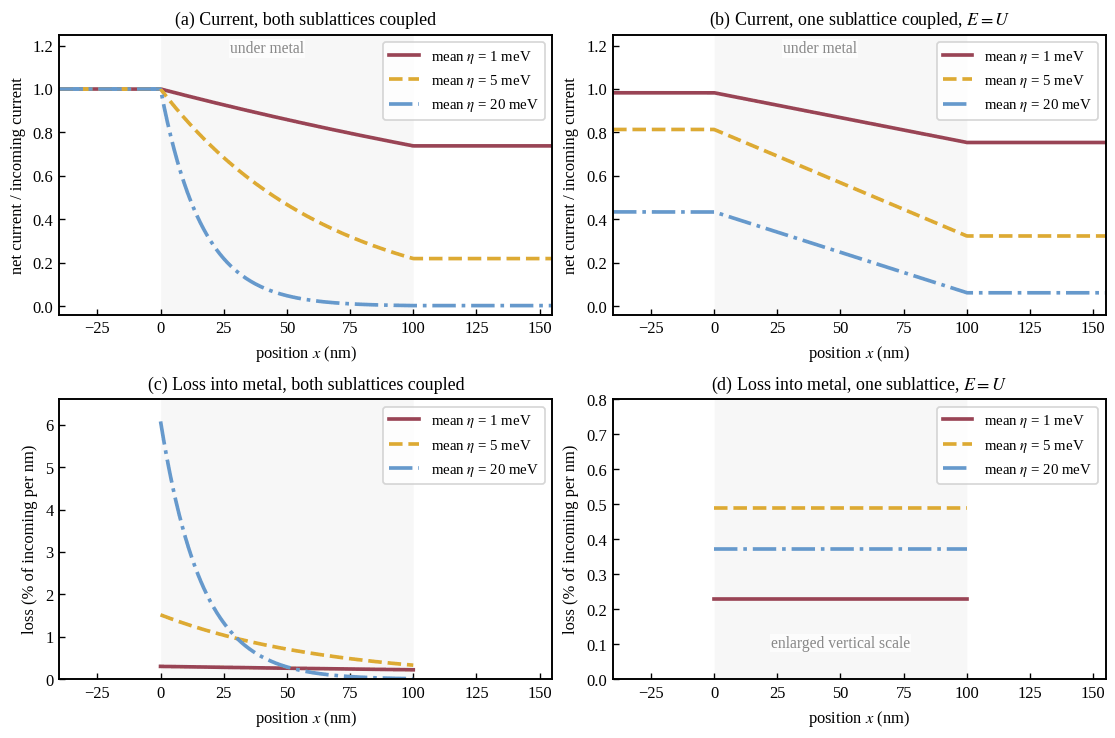

Four panels, two by two, share a horizontal axis: position $x$ along a graphene sheet, from −40 to 155 nm. A light grey band from 0 to 100 nm marks the part under metal. The upper panels show the net current as a fraction of the incoming current; the lower ones show the loss into the metal, in percent of the incoming current per nanometre. Three mean coupling strengths $\eta$ appear throughout: 1 meV (dark red, solid), 5 meV (yellow, dashed) and 20 meV (light blue, dash-dotted).

On the left, both sublattices couple equally to the metal. In (a), all three currents arrive at exactly 1, decay exponentially under the metal and stay level beyond it. Dark red leaves at about 0.74, yellow at 0.22, and blue is indistinguishable from zero. In (c), the losses decay too. Blue starts highest, near 6, but drops below yellow at about 30 nm and below dark red just past 50 nm.

On the right, only one sublattice couples, with the same mean $\eta$, and the electron energy $E$ sits at the Dirac point $U$ of the covered graphene. In (b), the currents are already unequal before the metal: dark red is just below 1, yellow at about 0.81, blue at about 0.43. Under the metal each falls along a straight line, yellow to 0.32 and blue to 0.06. In (d), on a much enlarged vertical scale, the losses are three horizontal lines. Yellow is highest at 0.49, blue lies at 0.37, and dark red is lowest, a little under half the height of yellow.

**What it means**

The curves come from a Dirac model at normal incidence, with assumed values of $\eta$ and a metal that returns no coherent wave. They link two quantities that an experiment would collect at different places: the current drained locally into the metal, and the current that emerges beyond it.

With both sublattices coupled, the link is local. Loss per length divided by the current at the same point is $\alpha = 2\eta/(\hbar v)$, where $v$ is the Dirac velocity. Both quantities therefore decay together.

With one sublattice coupled at $E=U$, the loss at every point is tied instead to the current at the far end. For yellow, divide the level in (d) by the exit current in (b): $0.49/0.32 \approx 1.5$ % per nm. This is where the yellow curve in (c) starts, so the quotient is again $\alpha$. The dark red lines allow the same test. The drain in the first nanometre under the metal thus reveals the transmitted fraction $T$, 100 nm downstream:

$$\text{loss per length} = \alpha T .$$

The reason lies in the stationary wave. At $E=U$, the amplitude on the coupled sublattice is constant across the strip, while the amplitude on the uncoupled one changes linearly. The metal drains only the constant component, so the loss is uniform. At the exit, where only a right-moving wave remains, the two amplitudes are equal in size. The transmitted current therefore fixes the density that was being drained all along.

This also explains the order of the lines in (d). From yellow to blue, $\alpha$ grows fourfold, but the exit current in (b) falls by a factor of about five. Their product drops, and the more strongly coupled metal collects less. The missing current has been reflected: the left plateau in (b) is $1-R$, with $R$ the reflected fraction, so blue has $R \approx 0.57$.

Continuity of the constant component ties the two ends together as well, through $\sqrt{R}+\sqrt{T}=1$. For blue, $\sqrt{0.57}+\sqrt{0.06}\approx 0.75+0.24$, which is 1 within reading accuracy. The absorbed fraction $1-R-T$ then equals $2\sqrt{T}\,(1-\sqrt{T})$ and can never exceed one half. Yellow, with 0.49 absorbed over the 100 nm, is almost at that ceiling.

The ceiling belongs to the neutral point. With $E-U=0.3$ eV and equal band shifts on both sublattices, the same one-sided coupling at a mean of 5 meV reflects only about $10^{-4}$ and absorbs 0.78, as much as the yellow curve loses in (a).